# Zhang–Li adiabatic and non-adiabatic torques

An electric current that crosses a region of varying magnetisation exerts two torques on it. With $\mathbf m$ the unit vector along the magnetisation, they are

$$
\left.\frac{\partial \mathbf m}{\partial t}\right|_{\rm current}
=-(\mathbf u\cdot\nabla)\mathbf m+\beta\,\mathbf m\times(\mathbf u\cdot\nabla)\mathbf m ,
$$

$$
u=\frac{g\mu_B P j}{2eM_s(1+\beta^2)},\qquad
\beta=\frac{\tau_{ex}}{\tau_{sf}}=\frac{\hbar}{\Delta\,\tau_{sf}} .
$$

The first term is the adiabatic torque and the second the non-adiabatic torque. The derivation sets up a balance for the spin of the conduction electrons, solves it, and passes the reaction on to the local moments.

## Premises and conventions

**Two spin systems.** Local moments form the magnetisation $\mathbf M=M_s\mathbf m$, with constant $M_s$ and $|\mathbf m|=1$. Conduction electrons carry a separate moment density $\boldsymbol\mu(\mathbf r,t)$, in the same unit as $\mathbf M$.

**Signs.** The elementary charge $e$ and the factor $g$ are positive. An electron with Pauli vector $\boldsymbol\sigma$ has the moment $-(g\mu_B/2)\boldsymbol\sigma$, opposite to its spin. Local and conduction moments have the same $g$, so both have the gyromagnetic ratio $\gamma=g\mu_B/\hbar>0$ and precess in a field $\mathbf B$ as $d\mathbf M/dt=-\gamma\,\mathbf M\times\mathbf B$.

**Exchange.** The coupling of one conduction electron to the local moments is

$$
H_{sd}=\frac{\Delta}{2}\,\mathbf m\cdot\boldsymbol\sigma ,\qquad \Delta>0 .
$$

The two levels are $\pm\Delta/2$, so $\Delta$ is the full splitting. The lower level has $\boldsymbol\sigma$ against $\mathbf m$, hence its moment along $\mathbf m$.

**Relaxation.** Write $\boldsymbol\mu=\mu_0\mathbf m+\delta\boldsymbol\mu$, where $\mu_0$ is the constant equilibrium density. The deviation $\delta\boldsymbol\mu$ decays to the lattice at the rate $1/\tau_{sf}$, with finite $\tau_{sf}$.

**Slow texture.** The conduction spins are taken in their steady state for the momentary texture, so $\partial\boldsymbol\mu/\partial t$ is dropped from their balance.

**Smooth texture.** Terms up to first order in the gradients of $\mathbf m$ are kept. In a uniform region the current is spin polarised along $\mathbf m$. The polarisation $P$ is uniform, and the charge current density $\mathbf j$ satisfies $\nabla\cdot\mathbf j=0$.

## Step 1: precession of a conduction spin

Heisenberg's equation of motion gives

$$
\frac{d\boldsymbol\sigma}{dt}=\frac{i}{\hbar}[H_{sd},\boldsymbol\sigma].
$$

For the $x$ component, use $[\sigma_y,\sigma_x]=-2i\sigma_z$ and $[\sigma_z,\sigma_x]=2i\sigma_y$:

$$
\frac{d\sigma_x}{dt}
=\frac{i\Delta}{2\hbar}\left(-2i\,m_y\sigma_z+2i\,m_z\sigma_y\right)
=\frac{\Delta}{\hbar}\left(m_y\sigma_z-m_z\sigma_y\right).
$$

The bracket is the $x$ component of $\mathbf m\times\boldsymbol\sigma$. The other components follow by cyclic exchange of the indices. Multiplying by $-g\mu_B/2$ and summing over the electrons in a unit volume turns $\boldsymbol\sigma$ into $\boldsymbol\mu$:

$$
\left.\frac{\partial\boldsymbol\mu}{\partial t}\right|_{ex}
=\frac{\Delta}{\hbar}\,\mathbf m\times\boldsymbol\mu
=-\frac{1}{\tau_{ex}}\,\boldsymbol\mu\times\mathbf m,
\qquad \tau_{ex}=\frac{\hbar}{\Delta}.
$$

The angular frequency of the precession is $1/\tau_{ex}$, so $\tau_{ex}$ is the time for one radian, not for a full turn.

## Step 2: the flux of moment carried by the current

Electrons have charge $-e$, so the particle flux is $\mathbf F=-\mathbf j/e$. It points along the electron flow. Let $F_\uparrow$ and $F_\downarrow$ be the parts carried by electrons with moments along $+\mathbf m$ and $-\mathbf m$, and define

$$
P=\frac{F_\uparrow-F_\downarrow}{F_\uparrow+F_\downarrow}.
$$

Each electron carries a moment of size $g\mu_B/2$. The flux of moment through a unit area normal to the direction $i$ is therefore

$$
\mathbf J_i=\frac{g\mu_B}{2}\,P F_i\,\mathbf m=M_s v_i\,\mathbf m,
\qquad
\mathbf v=\frac{g\mu_B P}{2M_s}\,\mathbf F=-\frac{g\mu_B P}{2eM_s}\,\mathbf j .
$$

The vector $\mathbf v$ has the dimension of a velocity. For $P>0$ it points along the electron flow, against $\mathbf j$.

The net outflow of moment is the divergence of this flux. With the product rule,

$$
\sum_i\partial_i\mathbf J_i
=M_s(\nabla\cdot\mathbf v)\,\mathbf m+M_s(\mathbf v\cdot\nabla)\mathbf m
=M_s(\mathbf v\cdot\nabla)\mathbf m .
$$

The first term vanishes because $P$ and $M_s$ are uniform and $\nabla\cdot\mathbf j=0$.

A varying texture also changes the flux itself, for instance through drift and diffusion of $\delta\boldsymbol\mu$. Such a change vanishes in a uniform region and so begins at first order in the gradients. Its divergence contains one more derivative and begins at second order. It is dropped under the smooth-texture premise.

## Step 3: the steady spin balance

Moment density changes through outflow, exchange precession and relaxation:

$$
\frac{\partial\boldsymbol\mu}{\partial t}
=-M_s(\mathbf v\cdot\nabla)\mathbf m
-\frac{1}{\tau_{ex}}\,\boldsymbol\mu\times\mathbf m
-\frac{\delta\boldsymbol\mu}{\tau_{sf}} .
$$

The equilibrium part $\mu_0\mathbf m$ drops out of the cross product. Set the left side to zero, multiply by $\tau_{ex}$ and abbreviate

$$
\mathbf w=(\mathbf v\cdot\nabla)\mathbf m,\qquad \beta=\frac{\tau_{ex}}{\tau_{sf}} .
$$

The result is a linear equation for the deviation:

$$
\delta\boldsymbol\mu\times\mathbf m+\beta\,\delta\boldsymbol\mu=-\tau_{ex}M_s\,\mathbf w .
$$

Differentiating $\mathbf m\cdot\mathbf m=1$ gives $\mathbf m\cdot\mathbf w=0$. The scalar product of the linear equation with $\mathbf m$ is then $\beta\,\mathbf m\cdot\delta\boldsymbol\mu=0$. Since $\beta>0$, the deviation is perpendicular to $\mathbf m$.

Where $\mathbf w\neq0$, the vectors $\mathbf w$ and $\mathbf m\times\mathbf w$ span the plane perpendicular to $\mathbf m$. Hence

$$
\delta\boldsymbol\mu=A\,\mathbf w+B\,\mathbf m\times\mathbf w .
$$

The cross products needed are

$$
\mathbf w\times\mathbf m=-\mathbf m\times\mathbf w,\qquad
(\mathbf m\times\mathbf w)\times\mathbf m=\mathbf w ,
$$

where the second uses $|\mathbf m|=1$ and $\mathbf m\cdot\mathbf w=0$. Comparing coefficients gives

$$
B+\beta A=-\tau_{ex}M_s,\qquad -A+\beta B=0 .
$$

The second equation gives $A=\beta B$. Inserting this into the first gives $B=-\tau_{ex}M_s/(1+\beta^2)$. Therefore

$$
\delta\boldsymbol\mu=-\frac{\tau_{ex}M_s}{1+\beta^2}
\left(\mathbf m\times\mathbf w+\beta\,\mathbf w\right).
$$

Where $\mathbf w=0$, the linear equation gives $\delta\boldsymbol\mu=0$, in agreement with this formula.

## Step 4: the same solution as a sum over past arrivals

The steady deviation can also be built up in time. The outflow term supplies the moment $-M_s\mathbf w\,dt$ in each interval $dt$. After a time $t$, this portion has turned about $\mathbf m$ by the angle $s=t/\tau_{ex}$ and has shrunk by the factor $e^{-t/\tau_{sf}}=e^{-\beta s}$. By step 1, the sense of rotation takes $\mathbf w$ towards $\mathbf m\times\mathbf w$. Adding all earlier portions gives

$$
\delta\boldsymbol\mu=-\tau_{ex}M_s\int_0^\infty e^{-\beta s}
\left(\mathbf w\cos s+\mathbf m\times\mathbf w\,\sin s\right)ds .
$$

The two integrals are

$$
\int_0^\infty e^{-\beta s}\cos s\,ds=\frac{\beta}{1+\beta^2},\qquad
\int_0^\infty e^{-\beta s}\sin s\,ds=\frac{1}{1+\beta^2},
$$

and the result of step 3 returns. The parameter $\beta$ thus compares two clocks: it is the fraction of its moment that a portion would lose during one radian of precession if it kept decaying at its initial rate.

## Step 5: the reaction on the local moments

The exchange energy per volume follows from $H_{sd}$ by replacing $\boldsymbol\sigma$ with its sum over the electrons in a unit volume, $-2\boldsymbol\mu/(g\mu_B)$:

$$
w_{sd}=-\frac{\Delta}{g\mu_B}\,\boldsymbol\mu\cdot\mathbf m
=-\frac{\Delta}{g\mu_BM_s}\,\boldsymbol\mu\cdot\mathbf M .
$$

The local moments therefore feel the field

$$
\mathbf B_{sd}=-\frac{\partial w_{sd}}{\partial\mathbf M}
=\frac{\Delta}{g\mu_BM_s}\,\boldsymbol\mu .
$$

Their precession in this field is

$$
\left.\frac{\partial\mathbf M}{\partial t}\right|_{\rm current}
=-\frac{g\mu_B}{\hbar}\,\mathbf M\times\mathbf B_{sd}
=-\frac{\Delta}{\hbar}\,\mathbf m\times\boldsymbol\mu
=\frac{1}{\tau_{ex}}\,\delta\boldsymbol\mu\times\mathbf m .
$$

This is the exchange term of step 1 with the opposite sign. Exchange passes moment from one spin system to the other and leaves the sum unchanged.

Insert $\delta\boldsymbol\mu$ from step 3 and use the same two cross products:

$$
\left.\frac{\partial\mathbf m}{\partial t}\right|_{\rm current}
=-\frac{1}{1+\beta^2}\left(\mathbf w-\beta\,\mathbf m\times\mathbf w\right).
$$

With $\mathbf u=\mathbf v/(1+\beta^2)$ this becomes

$$
\boxed{\left.\frac{\partial\mathbf m}{\partial t}\right|_{\rm current}
=-(\mathbf u\cdot\nabla)\mathbf m+\beta\,\mathbf m\times(\mathbf u\cdot\nabla)\mathbf m}
$$

$$
\mathbf u=-\frac{g\mu_BP}{2eM_s(1+\beta^2)}\,\mathbf j .
$$

For $P>0$, $\mathbf u$ points along the electron flow. Its magnitude is the expression for $u$ given at the start, with $j=|\mathbf j|$.

## Reading the two terms

**The adiabatic term is a displacement.** A texture that shifts rigidly with velocity $\mathbf V$ has the form $\mathbf m(\mathbf r-\mathbf Vt)$. Its time derivative is $-(\mathbf V\cdot\nabla)\mathbf m$. The adiabatic torque has this form with $\mathbf V=\mathbf u$, so taken alone it carries the texture along with the electrons.

**The non-adiabatic term is at a right angle.** At each point it is perpendicular both to $\mathbf m$ and to the adiabatic torque. Its magnitude is $\beta$ times that of the adiabatic torque.

The adiabatic torque is the larger of the two for $\beta<1$ and the smaller for $\beta>1$. The plot shows both magnitudes in units of $|\mathbf w|$ against $\beta$, with $\mathbf w$ held fixed. As $\beta$ grows, the adiabatic torque falls steadily, whereas the non-adiabatic torque first rises, peaks at $\beta=1$, where the curves cross, and then falls as well.

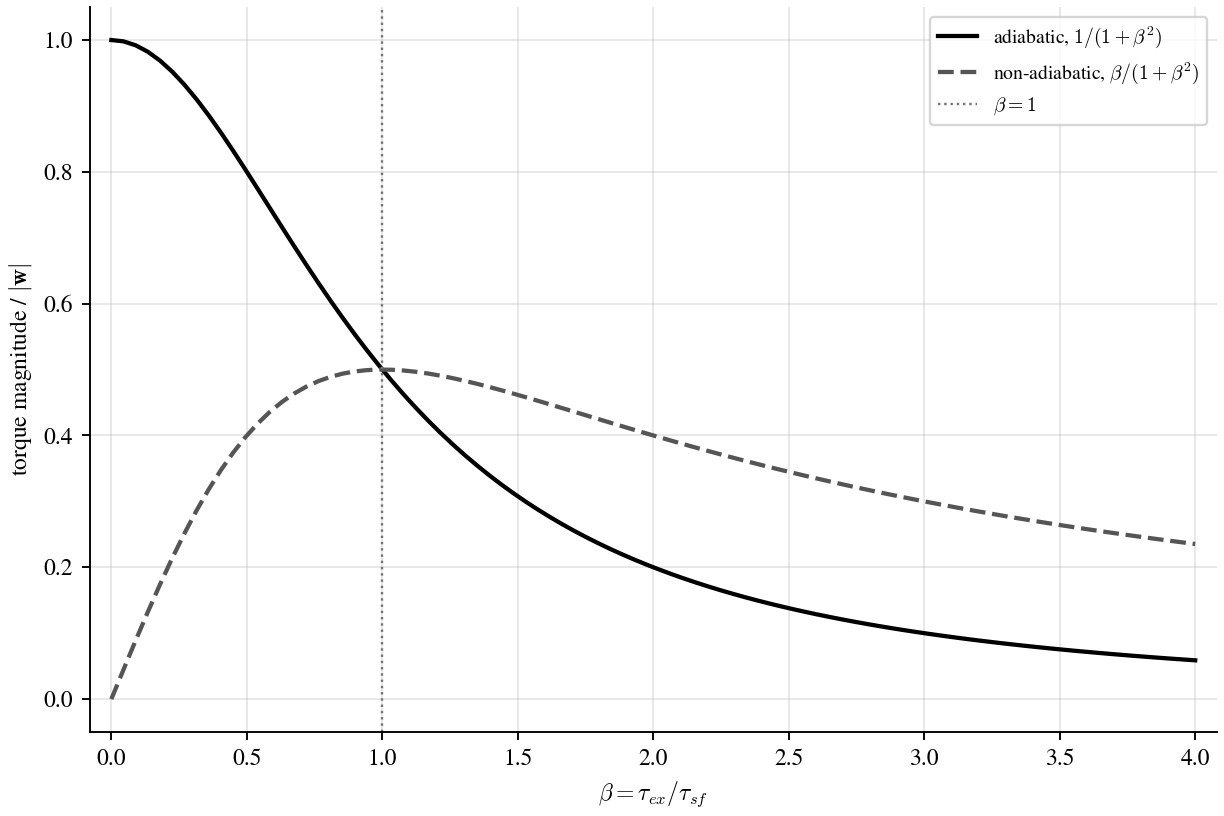

**The moment budget closes.** The steady balance can be written as

$$
-M_s\mathbf w=\frac{1}{\tau_{ex}}\,\delta\boldsymbol\mu\times\mathbf m+\frac{\delta\boldsymbol\mu}{\tau_{sf}} .
$$

The left side is the moment delivered by the current. The first term on the right goes to the local moments and the second to the lattice. As $\tau_{sf}\to\infty$ at fixed $\tau_{ex}$, $\beta$ tends to zero, the lattice share vanishes and the local moments receive the whole supply. This limit leaves the adiabatic torque with $\mathbf u=\mathbf v$.

**Both torques reverse with the current.** The vector $\mathbf u$ is proportional to $\mathbf j$, whereas $\beta$ does not depend on it.

## Illustration: a vortex core in a permalloy disc

Consider a model of a patterned permalloy (Py) disc, a nickel–iron film element on a chip. The disc lies in the $xy$ plane, and its magnetisation is the same at every depth. It holds a centred vortex with circulation $C=\pm1$ and core polarity $p=\pm1$. The current is uniform, and its electrons flow along $+x$.

### The core texture

For the core, of assumed radius $a$, take the profile

$$
\mathbf m=\frac{1}{a^2+r^2}
\begin{pmatrix}-2Cay\\ 2Cax\\ p\,(a^2-r^2)\end{pmatrix},
\qquad r^2=x^2+y^2\le a^2 .
$$

The vector has unit length because $4a^2r^2+(a^2-r^2)^2=(a^2+r^2)^2$. It points along $p\,\hat{\mathbf z}$ at the centre and lies in the plane at $r=a$, where it joins the in-plane vortex $C(-y,x,0)/r$.

Its derivatives are

$$
\partial_x\mathbf m=\frac{1}{(a^2+r^2)^2}
\begin{pmatrix}4Caxy\\ 2Ca(a^2+y^2-x^2)\\ -4pa^2x\end{pmatrix},
$$

$$
\partial_y\mathbf m=\frac{1}{(a^2+r^2)^2}
\begin{pmatrix}-2Ca(a^2+x^2-y^2)\\ -4Caxy\\ -4pa^2y\end{pmatrix}.
$$

Forming the cross product component by component, with $C^2=p^2=1$, gives

$$
\mathbf m\times\partial_x\mathbf m=p\,\partial_y\mathbf m .
$$

For the $x$ component this rests on the identity

$$
4a^2x^2+(a^2-r^2)(a^2+y^2-x^2)=(a^2+r^2)(a^2+x^2-y^2),
$$

since both sides equal $(a^2+x^2)^2-y^4$. In the $y$ component the factor $(a^2-r^2)-2a^2=-(a^2+r^2)$ appears, and in the $z$ component the factor $(a^2+y^2-x^2)+2x^2=a^2+r^2$. Each cancels one power of the denominator.

### The torque as a drift

With $\mathbf u=u\,\hat{\mathbf x}$, the boxed result becomes, inside the core,

$$
\left.\frac{\partial\mathbf m}{\partial t}\right|_{\rm current}
=-u\,\partial_x\mathbf m+p\beta u\,\partial_y\mathbf m
=-(\mathbf V\cdot\nabla)\mathbf m,
\qquad
\mathbf V=(u,\,-p\beta u).
$$

For this profile the two torques together act as a rigid displacement of the core. The adiabatic part drives it along the electron flow. The non-adiabatic part drives it sideways, to a side set by the polarity $p$ and not by the circulation $C$. The angle between $\mathbf V$ and the flow is $\arctan\beta$.

The vector $\mathbf V$ is the contribution of the current torques alone. Torques from the effective field and from damping are separate terms in the equation of motion and are not included here.

### Numbers

All parameters in the table are assumed values of the model disc.

| Quantity | Assumed value |
|---|---|
| Current density $j$ | 10¹² A/m² |
| Polarisation $P$ | 0.5 |
| Factor $g$ | 2 |
| Magnetisation $M_s$ | 8 × 10⁵ A/m |
| Exchange splitting $\Delta$ | 1 eV |
| Spin relaxation time $\tau_{sf}$ | 0.05 ps |
| Core radius $a$ | 10 nm |

1. The exchange time is $\tau_{ex}=\hbar/\Delta$ = 0.658 fs, so $\beta=\tau_{ex}/\tau_{sf}$ = 0.0132.
2. The velocity before the correction by $1+\beta^2$ is $v=g\mu_BPj/(2eM_s)$ = 36.177 m/s. Dividing by $1+\beta^2$ gives $u$ = 36.171 m/s.
3. At the core centre, $|\partial_x\mathbf m|=2/a$. The adiabatic torque turns the moment there at the rate $2u/a$ = 7.23 rad/ns, and the non-adiabatic torque at $2\beta u/a$ = 0.0952 rad/ns.
4. The deviation of the conduction moment at the centre follows from step 3 of the derivation as $|\delta\boldsymbol\mu|/M_s=2\tau_{ex}v/(a\sqrt{1+\beta^2})$ = 4.76 × 10⁻⁶.
5. For polarity $p=+1$, the current torques contribute a core drift of $V_x$ = 36.2 m/s along the electron flow and $V_y$ = −0.476 m/s across it. The drift direction deviates from the flow by 0.754 degrees. Reversing the polarity changes the sign of $V_y$ and leaves $V_x$ as it is.